# Generalised harmonic oscillator: Berry phase and Hannay angle

## 1. Premises and conventions

**Hamiltonian.** One degree of freedom, with $[q,p]=i\hbar$ and $p=-i\hbar\,\partial_q$:

$$H=\tfrac12\left[Xq^2+Y(qp+pq)+Zp^2\right].\tag{1}$$

**Parameters.** $\mathbf R=(X,Y,Z)$ is real and lies in the cone $Z>0$, $XZ>Y^2$. Define

$$\omega=\sqrt{XZ-Y^2}>0,\qquad r=\frac YZ,\qquad s=\frac Z\omega .$$

**Cycle.** $\mathbf R$ is a smooth function of $t/T$ and traces a closed curve $C$ inside the cone during $0\le t\le T$. Since $C$ is compact, $\omega$ has a positive minimum on it. The adiabatic limit is $T\to\infty$ at fixed $C$ and fixed quantum number $n$.

**Signs.** The Berry phase $\gamma_n$ of a state that starts in level $n$ is defined in this limit by

$$\Psi(T)=\exp\left(-\frac i\hbar\int_0^T E_n\,dt+i\gamma_n\right)\Psi(0).$$

The classical angle variable $\theta$ increases at the rate $+\omega$ when $\mathbf R$ is frozen. The Hannay angle $\theta_H$ is defined in the same limit by

$$\theta(T)-\theta(0)=\int_0^T\omega\,dt+\theta_H .$$

## 2. Instantaneous eigenstates

Complete the square with $P=p+rq$. Keeping the operator order,

$$P^2=p^2+r(qp+pq)+r^2q^2 .$$

Since $X-Y^2/Z=\omega^2/Z$, equation (1) becomes

$$H=\frac Z2P^2+\frac{\omega^2}{2Z}q^2=\frac\omega2\left(Q^2+\Pi^2\right),\qquad Q=\frac q{\sqrt s},\quad \Pi=\sqrt s\,P.\tag{2}$$

Here $[Q,\Pi]=[q,p]=i\hbar$. Hence $b=(Q+i\Pi)/\sqrt{2\hbar}$ obeys $[b,b^\dagger]=1$, and

$$H=\hbar\omega\left(b^\dagger b+\tfrac12\right),\qquad E_n=\hbar\omega\left(n+\tfrac12\right),\quad n=0,1,2,\dots$$

For any differentiable $f(q)$ the product rule gives

$$P\left[e^{-irq^2/2\hbar}f\right]=e^{-irq^2/2\hbar}\,p f .$$

Splitting off this phase factor therefore turns (2) into an ordinary oscillator of mass $1/Z$ and frequency $\omega$. The normalised eigenfunctions are

$$\psi_n=e^{-irq^2/2\hbar}\,u_n(q;s),\qquad u_n=(\hbar s)^{-1/4}\chi_n\!\left(\frac q{\sqrt{\hbar s}}\right).\tag{3}$$

Here $\chi_n(x)=(2^n n!\sqrt\pi)^{-1/2}H_n(x)e^{-x^2/2}$, with $H_n$ the Hermite polynomial. The function $u_n$ is real and has parity $(-1)^n$. The states $\psi_n$ are smooth and single-valued on the cone, and $b\psi_n=\sqrt n\,\psi_{n-1}$.

From $q=\sqrt{\hbar s/2}\,(b+b^\dagger)$,

$$\langle q^2\rangle_n=\frac{\hbar s}2\langle bb^\dagger+b^\dagger b\rangle_n=\hbar s\left(n+\tfrac12\right).\tag{4}$$

## 3. Berry phase

Each level is nondegenerate and separated from its neighbours by $\hbar\omega>0$, and $H$ varies smoothly. The adiabatic theorem applies: a state starting in $\psi_n$ follows

$$\Psi(t)=\exp\left(-\frac i\hbar\int_0^tE_n\,dt'+i\gamma_n(t)\right)\psi_n(\mathbf R(t))$$

as $T\to\infty$. Insert this in $i\hbar\dot\Psi=H\Psi$ and project on $\psi_n$. The energy terms cancel and leave $\dot\gamma_n=i\langle\psi_n|\dot\psi_n\rangle$. Thus

$$\gamma_n=\oint_C A_n,\qquad A_n=i\langle\psi_n|d\psi_n\rangle ,$$

where $d$ acts on the parameters. Differentiate (3):

$$d\psi_n=e^{-irq^2/2\hbar}\left(du_n-\frac{iq^2}{2\hbar}\,u_n\,dr\right).$$

The first term contributes $i\langle u_n|du_n\rangle=\tfrac i2\,d\langle u_n|u_n\rangle=0$, because $u_n$ is real and normalised. The second term, with (4), gives

$$A_n=\frac{\langle q^2\rangle_n}{2\hbar}\,dr=\left(n+\tfrac12\right)\frac s2\,dr .$$

Therefore

$$\boxed{\gamma_n=\left(n+\tfrac12\right)\oint_C\frac{Z}{2\omega}\,d\!\left(\frac YZ\right)}\tag{5}$$

A change of phase $\psi_n\to e^{i\Lambda(\mathbf R)}\psi_n$ with single-valued $\Lambda$ sends $A_n\to A_n-d\Lambda$ and leaves (5) unchanged. Neither $T$ nor $\hbar$ appears in (5). A loop with constant $Y/Z$ has $\gamma_n=0$.

**Surface form.** Write $\tfrac s2\,dr=\mathbf a\cdot d\mathbf R$, with

$$\mathbf a=\left(0,\ \frac1{2\omega},\ -\frac{Y}{2\omega Z}\right).$$

Using $\nabla\omega=(Z,-2Y,X)/2\omega$, one finds $\nabla\times\mathbf a=-\mathbf R/4\omega^3$. The cone is convex, so $C$ bounds a surface $S$ inside it. With $S$ oriented by the right-hand rule, Stokes' theorem gives

$$\gamma_n=-\left(n+\tfrac12\right)\int_S\frac{\mathbf R\cdot d\mathbf S}{4\omega^3}.$$

## 4. Hannay angle from the classical motion

The classical Hamiltonian is $\tfrac12(Xq^2+2Yqp+Zp^2)$. Hamilton's equations are

$$\dot q=Yq+Zp,\qquad \dot p=-Xq-Yp .$$

In terms of $P=p+rq$, with time-dependent $r$,

$$\dot q=ZP,\qquad \dot P=-\frac{\omega^2}Zq+\dot r\,q .$$

Rescaling to $Q$ and $\Pi$, with time-dependent $s$,

$$\dot Q=\omega\Pi-\frac{\dot s}{2s}Q,\qquad \dot\Pi=-\omega Q+\frac{\dot s}{2s}\Pi+s\dot r\,Q.\tag{6}$$

For $I>0$ introduce

$$Q=\sqrt{2I}\cos\theta,\qquad \Pi=-\sqrt{2I}\sin\theta .$$

The map $(q,p)\to(Q,\Pi)$ has unit Jacobian, so a frozen orbit encloses the area $2\pi I$. Thus $I$ is the action, $H=\omega I$, and $\theta$ is the angle variable.

Insert (6) into $\dot I=Q\dot Q+\Pi\dot\Pi$ and $2I\dot\theta=\Pi\dot Q-Q\dot\Pi$:

$$\frac{\dot I}I=-\frac{\dot s}s\cos2\theta-s\dot r\sin2\theta,\tag{7}$$

$$\dot\theta=\omega-\frac{s\dot r}2+\frac{\dot s}{2s}\sin2\theta-\frac{s\dot r}2\cos2\theta.\tag{8}$$

**Oscillating terms.** Each has the form $f\sin2\theta$ or $f\cos2\theta$, with $f=O(T^{-1})$ and $\dot f=O(T^{-2})$. By (8), $\dot\theta/\omega=1+O(T^{-1})$, so

$$f\sin2\theta=-\frac f{2\omega}\,\frac{d}{dt}\cos2\theta+O(T^{-2}).$$

Integrate by parts:

$$\int_0^Tf\sin2\theta\,dt=-\left[\frac{f\cos2\theta}{2\omega}\right]_0^T+\int_0^T\frac d{dt}\!\left(\frac f{2\omega}\right)\cos2\theta\,dt+O(T^{-1}).$$

The boundary term is $O(T^{-1})$. The remaining integrand is $O(T^{-2})$ over a time $T$, so its integral is also $O(T^{-1})$. The cosine terms are bounded in the same way.

**Result.** Equation (7) gives $\ln[I(T)/I(0)]=O(T^{-1})$: in the adiabatic limit the system returns to its initial ellipse. Equation (8) gives

$$\boxed{\theta_H=-\oint_C\frac s2\,dr=-\oint_C\frac Z{2\omega}\,d\!\left(\frac YZ\right)}\tag{9}$$

This shift is independent of the action and of the initial angle.

## 5. Relation between the two

Comparison of (5) and (9) gives $\gamma_n=-(n+\tfrac12)\theta_H$. Since this is linear in $n$, the derivative equals the difference between neighbouring levels:

$$\boxed{\theta_H=-\frac{\partial\gamma_n}{\partial n}=\gamma_n-\gamma_{n+1}}\tag{10}$$

For a finite superposition $\sum_nc_n\psi_n$,

$$\langle b\rangle=\sum_{n\ge1}\sqrt n\,c_{n-1}^*c_n .$$

One adiabatic cycle multiplies every term by the same factor,

$$\exp\left[-i\int_0^T\omega\,dt+i(\gamma_n-\gamma_{n-1})\right]=\exp\left[-i\int_0^T\omega\,dt-i\theta_H\right].$$

The classical amplitude $b=\sqrt{I/\hbar}\,e^{-i\theta}$ acquires this factor too. The Hannay angle is thus the geometric part of the angle through which the mean amplitude $\langle b\rangle$ turns, counted in the same sense as the dynamical angle $\int_0^T\omega\,dt$.

## 6. Bogoliubov mode with a cycled pairing phase

**Model.** A uniform condensate of atoms of mass $m$ has density $\rho$ and contact coupling $g>0$. Treat it as a prescribed classical field $\sqrt\rho\,e^{i\varphi/2}$. Take one standing-wave mode, with wave number $k\neq0$ and annihilation operator $a$, governed by the quadratic Bogoliubov Hamiltonian

$$H(\varphi)=\xi\left(a^\dagger a+\tfrac12\right)+\frac\Delta2\left(e^{i\varphi}a^{\dagger2}+e^{-i\varphi}a^2\right).\tag{11}$$

Here $\Delta=g\rho$, $\xi=\varepsilon+\Delta$ and $\varepsilon=\hbar^2k^2/2m$. The constant $\xi/2$ fixes the zero of energy. The pairing phase $\varphi$, measured against the phase reference of $a$, is driven from $0$ to $2\pi$ at fixed $\xi$ and $\Delta$.

**Mapping.** Set $a=(q+ip)/\sqrt{2\hbar}$. Then

$$a^\dagger a+\tfrac12=\frac{q^2+p^2}{2\hbar},\qquad a^2=\frac{q^2-p^2+i(qp+pq)}{2\hbar}.$$

Equation (11) takes the form (1), with

$$\hbar X=\xi+\Delta\cos\varphi,\qquad \hbar Y=\Delta\sin\varphi,\qquad \hbar Z=\xi-\Delta\cos\varphi .$$

Since $\xi>\Delta>0$, this circle lies inside the cone. The frequency is constant along it:

$$\hbar\omega=\sqrt{\xi^2-\Delta^2}=\sqrt{\varepsilon(\varepsilon+2\Delta)} .$$

**Loop integral.** From $Z\,d(Y/Z)=dY-(Y/Z)\,dZ$,

$$\frac Z{2\omega}\,d\!\left(\frac YZ\right)=\frac{\xi\Delta\cos\varphi-\Delta^2}{2\hbar\omega\,(\xi-\Delta\cos\varphi)}\,d\varphi=\frac12\left[\frac{\hbar\omega}{\xi-\Delta\cos\varphi}-\frac\xi{\hbar\omega}\right]d\varphi .$$

The standard integral $\int_0^{2\pi}d\varphi/(\xi-\Delta\cos\varphi)=2\pi/\sqrt{\xi^2-\Delta^2}$ holds for $\xi>\Delta>0$. It gives

$$\theta_H=\pi\left(\frac\xi{\hbar\omega}-1\right),\qquad \gamma_n=-\left(n+\tfrac12\right)\pi\left(\frac\xi{\hbar\omega}-1\right).\tag{12}$$

The Hellmann–Feynman theorem gives $\langle a^\dagger a+\tfrac12\rangle_n=\partial E_n/\partial\xi=(n+\tfrac12)\,\xi/\hbar\omega$. The mean number of atoms in the mode in its ground state is therefore

$$v^2=\frac12\left(\frac\xi{\hbar\omega}-1\right),$$

so that $\theta_H=2\pi v^2$ and $\gamma_0=-\pi v^2$.

## 7. Uniform cycling at finite $T$

Let $\varphi=\Omega t$ with $\Omega=2\pi/T$, and define $U(\varphi)=e^{i\varphi a^\dagger a/2}$. Since $UaU^\dagger=e^{-i\varphi/2}a$, one has $H(\varphi)=UH(0)U^\dagger$.

Substituting $\Psi=U\Psi'$ in the Schrödinger equation gives the time-independent Hamiltonian

$$H'=H(0)+\tfrac12\hbar\Omega\,a^\dagger a .$$

This is (11) at $\varphi=0$ with $\xi\to\xi+\hbar\Omega/2$, minus the constant $\hbar\Omega/4$. Its eigenvalues are $(n+\tfrac12)\hbar\omega'-\hbar\Omega/4$, where

$$\hbar\omega'=\sqrt{(\xi+\pi\hbar/T)^2-\Delta^2}.$$

The operator $U(2\pi)=(-1)^{a^\dagger a}$ is the parity, which equals $e^{in\pi}$ on the $n$th eigenstate of $H'$. That state therefore returns to itself after one cycle, with the phase

$$-\left(n+\tfrac12\right)\omega'T+\frac\pi2+n\pi=-\left(n+\tfrac12\right)(\omega T+\Theta),$$

where

$$\Theta=(\omega'-\omega)T-\pi.\tag{13}$$

Expand $\omega'$ in powers of $1/T$:

$$\Theta=\pi\left(\frac\xi{\hbar\omega}-1\right)-\frac{\pi^2\Delta^2}{2\hbar^2\omega^3T}+O(T^{-2}).\tag{14}$$

As $T\to\infty$, the eigenstates of $H'$ tend to those of $H(0)$ and $\Theta\to\theta_H$. This recovers (12) without the adiabatic theorem.

## 8. Numerical illustration: a $^{23}$Na condensate

Take the atomic mass $m$ = 22.99 amu and the cycle time $T$ = 50 ms. The assumed model parameters are the interaction energy $\Delta/h$ = 1000 Hz and the mode wavelength $2\pi/k$ = 5 µm. The results belong to the model (11) with these parameters.

| Quantity | Value |
|---|---|
| Kinetic energy $\varepsilon/h$ | 347 Hz |
| Diagonal energy $\xi/h$ | 1347 Hz |
| Mode frequency $\omega/2\pi$ | 903 Hz |
| Ground-state occupation $v^2$ | 0.246 |
| Dynamical angle $\omega T$ | 284 rad |
| Berry phase $\gamma_0$ | -0.774 rad |
| Berry phase $\gamma_1$ | -2.321 rad |
| Hannay angle $\theta_H=\gamma_0-\gamma_1$ | 1.547 rad |

At this cycle time, (13) gives $\Theta$ = 1.526 rad. The difference $\Theta-\theta_H$ is -0.0210 rad, of which the $1/T$ term of (14) supplies -0.0214 rad. In the adiabatic limit, each cycle of the pairing phase advances the angle of the mode by 1.547 rad beyond $\omega T$.

The cycle time $T$ is varied in the figure at fixed $\Delta/h$ = 1000 Hz and $2\pi/k$ = 5 µm, to compare the exact angle $\Theta$ of (13) with the expansion (14). As $T$ grows, $\Theta$ approaches $\theta_H$ from below, and the $1/T$ term accounts for nearly all of the remaining difference. That term overestimates the difference markedly once $T$ becomes comparable to the mode period $2\pi/\omega$ = 1.11 ms.

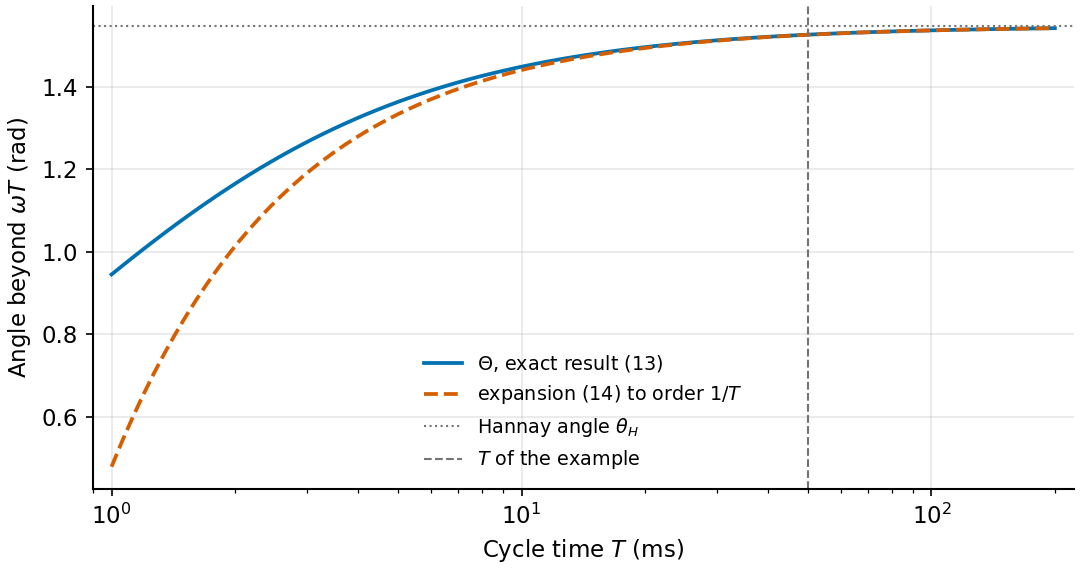

